# Fowler–Nordheim exponent for a coaxial oxide

I want the tunnelling exponent for an electron that leaves a cylindrical electrode of radius $R$ and enters a coaxial oxide, written in terms of the field at the emitting surface. I treat both directions together: $\sigma=+1$ means outward tunnelling from the inner electrode, and $\sigma=-1$ means inward tunnelling from the outer electrode. In both cases $R$ is the radius of the **emitting** surface, $E>0$ is the magnitude of the oxide field there, and $q>0$ is the elementary charge.

## Premises

1. The structure is rotationally symmetric and uniform along its axis. The oxide has a uniform permittivity and holds no charge. It extends from $R$ to a far boundary $r_f$, so its thickness is $t_{\rm ox}=|r_f-R|$.
2. The electron tunnels elastically in a parabolic band of constant effective mass $m$. The barrier height $\phi$ is an energy, measured from the electron's energy up to the oxide conduction-band edge at the emitting surface. The interface is abrupt, and I include no image potential.
3. The electron has zero angular momentum and zero axial momentum, and I drop the centrifugal term of the radial equation.
4. I use the leading-order WKB approximation for an opaque barrier: the transmission is proportional to $e^{-G}$ with $G\gg1$. The quantity I calculate is the exponent $G$.
5. The exit point, where the band edge comes down to the electron's energy, lies in the oxide. The exponent refers to the barrier between the emitting surface and this point.

## The barrier

By Gauss's law and premise 1, the electric flux through a coaxial cylinder is the same at every radius in the oxide. The field magnitude is therefore $ER/r$. The bias is such that the force on the electron points away from the emitter, so its radial component is $\sigma qER/r$. Subtracting the work done by this force from $\phi$ gives the band edge, measured from the electron's energy:

$$
U(r)=\phi-\sigma qER\,\ln\frac{r}{R}. \tag{1}
$$

Along the path, $\sigma\ln(r/R)$ is positive for either direction, so $U$ falls as the electron moves away from the emitter.

A uniform field $E$ would give a triangular barrier of width $d=\phi/(qE)$. I measure the curvature by the ratio of this width to the radius:

$$
\lambda=\frac{d}{R}=\frac{\phi}{qER}.
$$

Setting $U=0$ in (1) locates the exit at

$$
r_t=R\,e^{\sigma\lambda}. \tag{2}
$$

The voltage across the oxide is $V_{\rm ox}=ER\,|\ln(r_f/R)|$. Premise 5 thus takes either of two equivalent forms:

$$
\lambda\le\left|\ln\frac{r_f}{R}\right|
\quad\Longleftrightarrow\quad
qV_{\rm ox}\ge\phi. \tag{3}
$$

## Reduction to one dimension

For a wave function $\psi(r)e^{il\theta}$ with no axial momentum, the effective-mass equation in the oxide is

$$
-\frac{\hbar^2}{2m}\left(\psi''+\frac{\psi'}{r}-\frac{l^2}{r^2}\psi\right)+U\psi=0 .
$$

I put $\psi=w/\sqrt r$. Then $\psi''+\psi'/r=r^{-1/2}\,[w''+w/(4r^2)]$, the first derivative disappears, and

$$
w''=\left[\frac{2mU}{\hbar^2}+\frac{l^2-1/4}{r^2}\right]w .
$$

The probability flux through a cylinder is proportional to $r\,\mathrm{Im}(\psi^*\psi')=\mathrm{Im}(w^*w')$. This is the one-dimensional flux of $w$, so the transmission is that of a one-dimensional problem.

For $l=0$ the centrifugal term amounts to a potential energy $-\hbar^2/(8mr^2)$, which premise 3 removes. The WKB exponent is then

$$
G=\frac{2}{\hbar}\left|\int_R^{r_t}\sqrt{2mU(r)}\;dr\right| . \tag{4}
$$

The factor 2 appears because the transmission is quadratic in the amplitude. The absolute value makes the formula serve both directions.

## The integral

I substitute $r=Re^{\sigma\lambda\xi}$, so that $\xi$ runs from 0 at the emitter to 1 at the exit. The barrier (1) becomes linear in the new variable, and the geometry moves into the length element:

$$
U=\phi\,(1-\xi),\qquad |dr|=R\lambda\,e^{\sigma\lambda\xi}\,d\xi=\frac{\phi}{qE}\,e^{\sigma\lambda\xi}\,d\xi .
$$

Equation (4) now reads

$$
G=\frac{2\sqrt{2m}\,\phi^{3/2}}{\hbar qE}\int_0^1\sqrt{1-\xi}\;e^{\sigma\lambda\xi}\,d\xi .
$$

The planar limit is $R\to\infty$ at fixed $E$, that is, $\lambda\to0$. The integral then equals $2/3$, and I recover the planar Fowler–Nordheim exponent

$$
G_{\rm pl}(E)=\frac{B}{E},\qquad B=\frac{4\sqrt{2m}\,\phi^{3/2}}{3\hbar q}.
$$

Factoring this out leaves a single function of a single variable:

$$
G=G_{\rm pl}(E)\,f(\sigma\lambda),\qquad
f(z)=\frac32\int_0^1\sqrt{1-\xi}\;e^{z\xi}\,d\xi . \tag{5}
$$

Reversing the direction of tunnelling reverses the sign of the argument of $f$.

To get a closed form I integrate by parts and then set $1-\xi=v^2$:

$$
f(z)=\frac{3}{2z}\left[-1+\frac12\int_0^1\frac{e^{z\xi}}{\sqrt{1-\xi}}\,d\xi\right]
=\frac{3}{2z}\left[e^{z}\int_0^1e^{-zv^2}dv-1\right].
$$

For the outward and inward cases this gives, respectively,

$$
f(\lambda)=\frac{3}{2\lambda}\left[\frac{\sqrt\pi\,e^{\lambda}\,\mathrm{erf}\sqrt\lambda}{2\sqrt\lambda}-1\right],\qquad
f(-\lambda)=\frac{3}{2\lambda}\left[1-\frac{D(\sqrt\lambda)}{\sqrt\lambda}\right], \tag{6}
$$

where $D(y)=e^{-y^2}\int_0^y e^{u^2}du$ is Dawson's integral.

## Expansion in the curvature

The power series of $e^{z\xi}$ converges uniformly on $0\le\xi\le1$, so I may integrate (5) term by term. Each term is Euler's beta integral,

$$
\int_0^1\xi^n\sqrt{1-\xi}\;d\xi=\frac{n!\;\Gamma(3/2)}{\Gamma(n+5/2)} .
$$

The $n!$ cancels that of the exponential series, and $\tfrac32\Gamma(3/2)=\Gamma(5/2)$. Hence

$$
f(z)=\sum_{n=0}^\infty\frac{\Gamma(5/2)}{\Gamma(n+5/2)}\,z^n
=1+\frac25z+\frac4{35}z^2+\dots
$$

Inserting this in (5) gives the result, valid under premises 1 to 5:

$$
\boxed{\,G=\frac{4\sqrt{2m}\,\phi^{3/2}}{3\hbar qE}\left[1\pm\frac25\,\frac{\phi}{qER}+\frac4{35}\left(\frac{\phi}{qER}\right)^2\pm\dots\right]} \tag{7}
$$

The upper sign belongs to outward tunnelling and the lower sign to inward tunnelling. The odd orders change sign with the direction and the even orders keep theirs.

How well does the first-order term of (7) describe the effect of curvature? I plot the full ratio $G/G_{\rm pl}(E)=f(\pm\lambda)$ from (5) against $\lambda$, together with the lines $1\pm\tfrac25\lambda$, for an oxide thick enough to satisfy (3). Curvature raises the exponent for outward tunnelling and lowers it for inward tunnelling; the lines fall increasingly below the full result in both directions, but remain very close to it at $\lambda$ = 0.0880, the value for the model cell treated below.

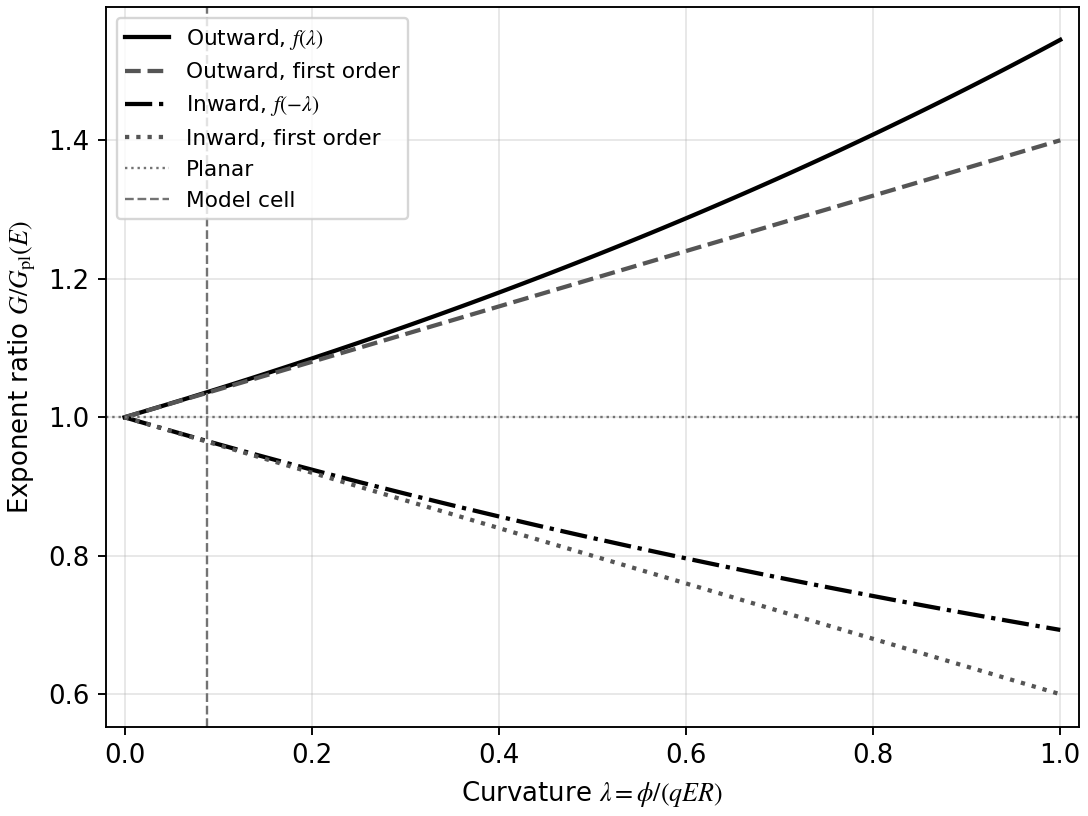

I can also bound the error of stopping at first order. By Taylor's theorem, $e^{z\xi}-1-z\xi$ equals $\tfrac12z^2\xi^2$ times a factor between 1 and $e^z$. The weight $\sqrt{1-\xi}$ in (5) is non-negative, so the remainder $\rho=f(z)-1-\tfrac25z$ lies between $\tfrac4{35}z^2$ and $\tfrac4{35}z^2e^z$. For inward tunnelling,

$$
\frac4{35}\lambda^2e^{-\lambda}<\rho<\frac4{35}\lambda^2 . \tag{8}
$$

## Consequences

**Shift of the exponent.** The factor $e^{-G}$ responds to the absolute change of $G$. To first order this change is

$$
G-G_{\rm pl}(E)\simeq\frac25\,\sigma\lambda\,G_{\rm pl}(E)
=\sigma\,\frac{8\sqrt{2m}\,\phi^{5/2}}{15\,\hbar q^2E^2R}.
$$

For the planar formula to reproduce $e^{-G}$, I therefore need $\tfrac25\lambda G_{\rm pl}\ll1$. For an opaque barrier this is a stronger demand than $\lambda\ll1$.

**Slope against inverse field.** At fixed $\phi$ and $R$, $\lambda$ is proportional to $1/E$, so the term of order $n$ in (7) varies as $(1/E)^{n+1}$. Differentiation multiplies it by $n+1$:

$$
\frac{dG}{d(1/E)}=B\left[1+\frac45\sigma\lambda+\frac{12}{35}\lambda^2+\dots\right]. \tag{9}
$$

The relative first-order correction to the slope is twice that to the exponent.

**Surface field and mean field.** In terms of the depth $s=\sigma(r-R)$, the barrier (1) has

$$
\frac{dU}{ds}=-\frac{qE}{1+\sigma s/R},\qquad
\frac{d^2U}{ds^2}=\frac{\sigma qE}{R\,(1+\sigma s/R)^2}.
$$

For inward tunnelling the field grows with depth and $U(s)$ is concave. It lies below its tangent at the emitter, $\phi-qEs$, which accounts for the minus sign in (7). It also lies above its chord across the oxide, $\phi-q\bar Es$, where $\bar E=V_{\rm ox}/t_{\rm ox}$ is the mean field. By (3) the chord reaches zero within the oxide. Tangent and chord thus both define triangular barriers, and since (4) increases with the height of the barrier at each point,

$$
G_{\rm pl}(\bar E)<G<G_{\rm pl}(E)\qquad(\text{inward}). \tag{10}
$$

For outward tunnelling $U(s)$ is convex and both inequalities reverse.

## Illustration: gate injection during erase

I take a model gate-all-around cell with a channel of outer radius $r_0$ = 30 nm. Around it lie 5 nm of tunnel oxide, 6 nm of nitride and 7 nm of blocking SiO₂, followed by the TiN gate. The tunnel oxide ends at $r_1$ = 35 nm, the nitride at $r_2$ = 41 nm, and the gate surface is at $R$ = 48 nm.

During erase the electrostatic potential of the channel surface is $V$ = 16 V above that of the gate. Electrons at the gate's Fermi level are pulled inward through the blocking oxide, so $\sigma=-1$ and $r_f=r_2$.

I assume a barrier $\phi$ = 3.5 eV, a tunnelling mass of 0.4 free-electron masses, and relative permittivities $\varepsilon_{\rm ox}$ = 4 for both oxides and $\varepsilon_N$ = 7 for the nitride. I also assume that the dielectrics and their interfaces hold no charge. The numbers below belong to this model and are not properties of TiN or SiO₂.

Gauss's law makes the product of permittivity, radius and field the same in all three layers. Integrating the field from $r_0$ to $R$ gives

$$
V=ER\left[\ln\frac{r_1}{r_0}+\frac{\varepsilon_{\rm ox}}{\varepsilon_N}\ln\frac{r_2}{r_1}+\ln\frac{R}{r_2}\right].
$$

The bracket equals 0.402, so the field at the gate is $E$ = 0.829 V/nm and $\lambda$ = 0.0880. The blocking oxide carries $V_{\rm ox}$ = 6.27 V, which corresponds to a mean field $\bar E$ = 0.896 V/nm.

Since $qV_{\rm ox}>\phi$, condition (3) is met. By (2) the exit lies 4.04 nm from the gate, inside the blocking oxide, whereas the triangular barrier has $d$ = 4.22 nm. The dropped centrifugal energy has its largest magnitude on the path at the exit, where it is 1.2 × 10⁻⁵ eV.

| Treatment | Exponent | Its $e^{-G}$ divided by the coaxial value |
|---|---|---|
| Planar, surface field $E$ | 34.13 | 0.310 |
| Coaxial, closed form (6) | 32.96 | 1 |
| Coaxial, first order of (7) | 32.93 | 1.03 |
| Planar, mean field $\bar E$ | 31.58 | 3.99 |

The first-order exponent falls short of the closed form by 0.0296, below the upper bound of 0.0302 that follows from (8). The slope (9) is 0.932 times its planar value. The two planar exponents bracket the coaxial one, as (10) requires.

At the same surface field, curvature lowers the exponent for gate injection in this cell by 3.4 percent and raises $e^{-G}$ by a factor of 3.2. Compared with a planar blocking oxide of the same thickness carrying the same voltage, it lowers $e^{-G}$ by a factor of 4.0.